## Why do cluster rates drop out of the time-integrated interstitial excess, and when do they come back?

I am simulating the anneal of a deep phosphorus well implant with projected range $R_p$ = 1000 nm. The solver has free interstitials, clusters and traps, with rates that make the system very stiff. If the excess dose $Q$ is released at $R_p$ and the surface absorbs perfectly, I am told that the time-integrated excess is $Q\min(x,R_p)/D_I$, whatever the cluster kinetics. Why? And how does it change with an imperfect surface, a deep sink, permanent losses, a broad source or a finite anneal time?

---

## Answer

Integrating the conservation law over time turns the stiff problem into a static one, from which temporary trapping cancels. What survives is a competition between lengths.

### Premises and the basic result

Take one dimension, with the surface at $x=0$ and silicon at $x>0$. Let $C$ be the free interstitial concentration minus its equilibrium value $I^*$, and $S$ the excess held in immobile clusters and traps. The free species has a constant diffusivity $D_I$, and nothing else carries interstitials. Recombination with vacancies is left out. With $N=C+S$, every exchange between $C$ and $S$ cancels, linear or not:

$$\frac{\partial N}{\partial t}=D_I\frac{\partial^2 C}{\partial x^2}.$$

Define $\Phi(x,t)=\int_0^t C\,dt'$. Integration over time gives

$$D_I\,\Phi''(x,t)=N(x,t)-N(x,0).$$

A perfectly absorbing surface means $\Phi(0,t)=0$. No deep sink means $\Phi'\to0$ at large depth. Two integrations over $x$ then yield

$$\Phi(x,t)=\frac1{D_I}\int_0^\infty \min(x,x')\,[N(x',0)-N(x',t)]\,dx'. \tag{1}$$

For $N(x,0)=Q\,\delta(x-R_p)$ the first part is $Q\min(x,R_p)/D_I$. If $N\ge0$, the second part lowers $\Phi$ by at most $x\,Q_{\rm left}(t)/D_I$, where $Q_{\rm left}$ is the areal excess still present, free or trapped. So if trapping is temporary and the whole excess finally leaves through the surface,

$$\boxed{\Phi_\infty(x)=\frac{Q}{D_I}\min(x,R_p)}$$

Kinetics determine when this value is reached, but not the value.

### Dimensional analysis

Count atoms as a dimension of their own, beside length and time. The quantities $\Phi_\infty,Q,D_I,x,R_p$ then form two groups:

$$\frac{D_I\Phi_\infty}{QR_p}=F\!\left(\frac{x}{R_p}\right).$$

A capture rate $\kappa$ and a trap lifetime $\tau$ would add the groups $\kappa R_p^2/D_I$ and $D_I\tau/R_p^2$. Nonlinear clustering would add $Q/(R_pI^*)$. Equation (1) shows that $F$ depends on none of them: $F(\xi)=\min(\xi,1)$. Hence $\Phi_\infty$ is linear in $Q$ even when the clustering is not.

The crossover in depth is at $x=R_p$. Above the source, $\Phi_\infty$ rises with slope $Q/D_I$ and does not depend on $R_p$. Below it, $\Phi_\infty$ is flat and proportional to $R_p$.

Each section below changes one premise and keeps the others. I write $x_<$ and $x_>$ for the smaller and larger of $x$ and $R_p$.

### Imperfect surface: length $\ell=D_I/k_s$

Let the surface absorb at a finite rate, $D_I\,\partial C/\partial x=k_sC$ at $x=0$. The whole dose still leaves there, so $k_s\Phi_\infty(0)=Q$. The slope above the source stays $Q/D_I$, and therefore

$$\Phi_\infty=\frac{Q}{D_I}\,(x_<+\ell).$$

- **Fast surface, $\ell\ll x_<$:** the relative correction is $+\ell/x_<$. It grows towards the surface, so at fixed $\ell$ the region $x<\ell$ is never in this regime.
- **Slow surface, $\ell\gg x_<$:** $\Phi_\infty=(Q/k_s)(1+x_</\ell)$. The leading term contains neither depth nor $D_I$.
- **Crossover:** $\ell=x_<$, which at and below the source means $D_I=k_sR_p$.

### Permanent bulk loss: length $\lambda$

Add an irreversible loss $-D_IC/\lambda^2$. Now $\Phi_\infty''-\Phi_\infty/\lambda^2=-(Q/D_I)\,\delta(x-R_p)$. With a zero at the surface, decay at depth, continuity at $R_p$ and a slope jump of $-Q/D_I$ there,

$$\Phi_\infty=\frac{Q\lambda}{D_I}\sinh\!\left(\frac{x_<}{\lambda}\right)e^{-x_>/\lambda}.$$

- **Weak loss, $\lambda\gg x_>$:** $\Phi_\infty=(Q/D_I)\,x_<\,(1-x_>/\lambda+\dots)$. The correction is of first order in $1/\lambda$, although the loss rate goes as $1/\lambda^2$.
- **Strong loss, $\lambda\ll x_<$:** $\Phi_\infty=\dfrac{Q\lambda}{2D_I}e^{-|x-R_p|/\lambda}\left(1-e^{-2x_</\lambda}\right)$. The last exponential is the correction due to the surface.
- **Crossover at $x=R_p$:** the two limits, $QR_p/D_I$ and $Q\lambda/(2D_I)$, meet at $\lambda=2R_p$. The full expression there is 0.632 of either.

However weak the loss, the plateau ends at depths of order $\lambda$.

### Deep boundary at $x=L$

If the bottom of the domain absorbs, $\Phi_\infty$ consists of two straight lines that vanish at $0$ and $L$:

$$\Phi_\infty=\frac{Q}{D_I}\left(x_<-\frac{xR_p}{L}\right).$$

- **Far boundary, $L\gg x_>$:** the relative correction is $-x_>/L$.
- **Near boundary, $L=R_p+b$ with $b\ll R_p$:** at the source $\Phi_\infty=(Qb/D_I)(1-b/R_p+\dots)$. The short path to the bottom now sets the value.
- **Crossover at $x=R_p$:** $L=2R_p$, where half of the ideal value remains.

A reflecting bottom at $L>R_p$ requires $\Phi'(L)=0$. The plateau already satisfies this, so the ideal result holds in the finite domain without correction.

Compared with the ideal profile, an imperfect surface raises $\Phi_\infty$ by the same amount at every depth, whereas a permanent loss or an absorbing bottom lowers it and turns the plateau into a decline. The curves show $\Phi_\infty$ in units of $QR_p/D_I$ for $R_p$ = 1000 nm, each with one premise changed: an assumed $\ell$ = 50 nm, an assumed $\lambda$ = 10000 nm, or a bottom at $L$ = 20000 nm.

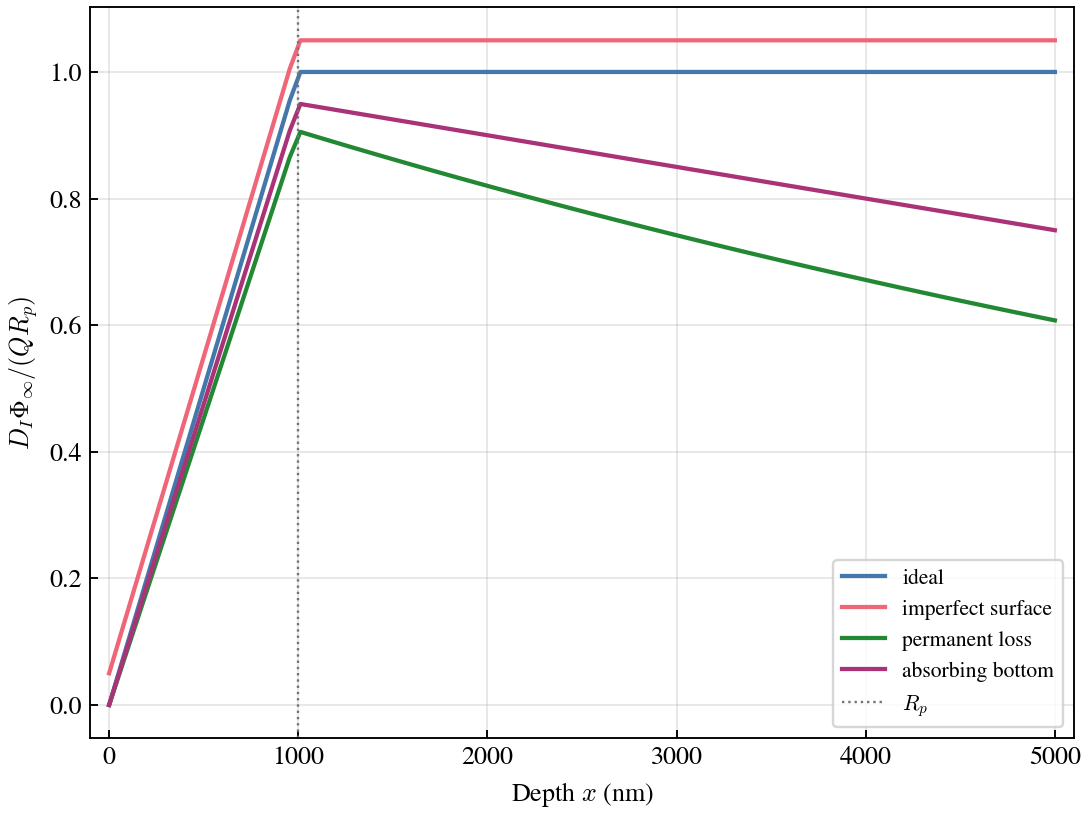

### Source of finite width

Spread $Q$ evenly over $R_p-w<x<R_p+w$, with $w\le R_p$. Averaging $\min(x,x')$ over the box gives, for $|x-R_p|<w$,

$$\Phi_\infty=\frac{Q}{D_I}\left[x_<-\frac{(w-|x-R_p|)^2}{4w}\right],$$

and no change outside the box. The kink becomes a parabola. At $x=R_p$ the relative correction is $-w/(4R_p)$. It reaches $-1/4$ for the widest box, $w=R_p$, so there is no second scaling regime within this range.

### Finite anneal time: the kinetics return

Take linear traps, $\partial S/\partial t=\kappa C-S/\tau$, with $K=\kappa\tau$ and the whole dose initially in them at $R_p$. A Laplace transform in time, with variable $s$, and elimination of $S$ give

$$\hat C=\frac{Q}{D_I(1+s\tau)}\,\frac{\sinh(qx_<)\,e^{-qx_>}}{q},\qquad q^2=\frac{s}{D_I}\left(1+\frac{K}{1+s\tau}\right).$$

**Late times**, $t\gg\tau$ and $t\gg(1+K)x_>^2/D_I$. For small $s$, $\hat C=(Q/D_I)(x_<-xR_p\,q+\dots)$ with $q\approx\sqrt{(1+K)s/D_I}$. Dividing by $s$ and using the fact that $s^{-1/2}$ is the transform of $1/\sqrt{\pi t}$,

$$\Phi(x,t)=\frac{Q}{D_I}\left[x_<-xR_p\sqrt{\frac{1+K}{\pi D_It}}+\dots\right].$$

Trapping stretches the approach by the factor $1+K$. The lifetime $\tau$ enters this term through $K$ alone.

**Early times**, $t\ll\tau,\ 1/\kappa,\ R_p^2/D_I$. Expanding for large $s$ at $x=R_p$ gives

$$\Phi(R_p,t)=\frac{2Q\,t^{3/2}}{3\tau\sqrt{\pi D_I}}\left[1-\frac25\left(\frac1\tau+\frac\kappa2\right)t+\dots\right].$$

Here the release rate $1/\tau$ sets the leading term; release and capture both enter the correction.

**Crossover.** The late-time correction at $x=R_p$, extrapolated, equals the limit itself at

$$t_c=\frac{(1+K)R_p^2}{\pi D_I}.$$

### Numbers for the deep well

The implanted dose is 10¹³ cm⁻². The rest is a model: I assume 1 excess interstitial per implanted ion, $D_I$ = 10⁻⁹ cm²/s and $I^*$ = 2 × 10¹³ cm⁻³. The ideal plateau is then

$\Phi_\infty$ = 1.00 × 10¹⁸ s/cm³.

To express this as dopant motion, assume a phosphorus diffusivity $D_P\,(I^*+C)/I^*$ with $D_P$ = 7 × 10⁻¹⁶ cm²/s. The extra diffusivity–time product is

$$H=\frac{D_P\Phi_\infty}{I^*}=\frac{D_PQR_p}{D_II^*},$$

so $D_I$ and $I^*$ matter through their product alone. The corresponding diffusion length $\sqrt{2H}$ is 83.7 nm.

The table changes one premise at a time and gives $\Phi(R_p)$ relative to the ideal value. The domain depth and anneal time are simulation settings; the other parameters in the second column are assumed.

| Change | Parameter | Relative $\Phi(R_p)$ | Crossover |
|---|---|---|---|
| Imperfect surface | $\ell$ = 50 nm | 1.05 | $\ell$ = 1000 nm |
| Permanent loss | $\lambda$ = 10000 nm | 0.906 (first order: 0.900) | $\lambda$ = 2000 nm |
| Absorbing bottom | $L$ = 20000 nm | 0.950 | $L$ = 2000 nm |
| Box source | $w$ = 300 nm | 0.925 | none for $w\le R_p$ |
| Finite time | $t$ = 3600 s, $K$ = 10, $\tau$ = 20 s | 0.901 (leading order) | $t_c$ = 35.0 s |

### What this tests in your solver

Use nodes $x_j=jh$, the three-point Laplacian, $C_0=0$, a reflecting last node and backward Euler with arbitrary steps $\Delta t_n$. Put the dose at a node $x_m=R_p$ as $N_m^0=Q/h$. Let $\Phi_j^n=\sum_{i\le n}\Delta t_i\,C_j^i$. Adding the discrete balances cancels all exchange terms. The inverse of the matrix of negative second differences has entries $\min(j,m)$, so

$$\Phi_j^n+\frac{h}{D_I}\sum_m\min(x_j,x_m)\,N_m^n=\frac{Q}{D_I}\min(x_j,R_p)$$

after every step, provided the implicit equations are solved.

This gives two conclusions:

1. A drift of the left side reveals an unconverged solve or an exchange term that does not conserve interstitials.
2. A correct final $\Phi$ says nothing about time accuracy, because any sequence of steps that empties the domain produces it. To test the transient, compare $\Phi(x,t)$ at finite time, where $K$ and $\tau$ still appear.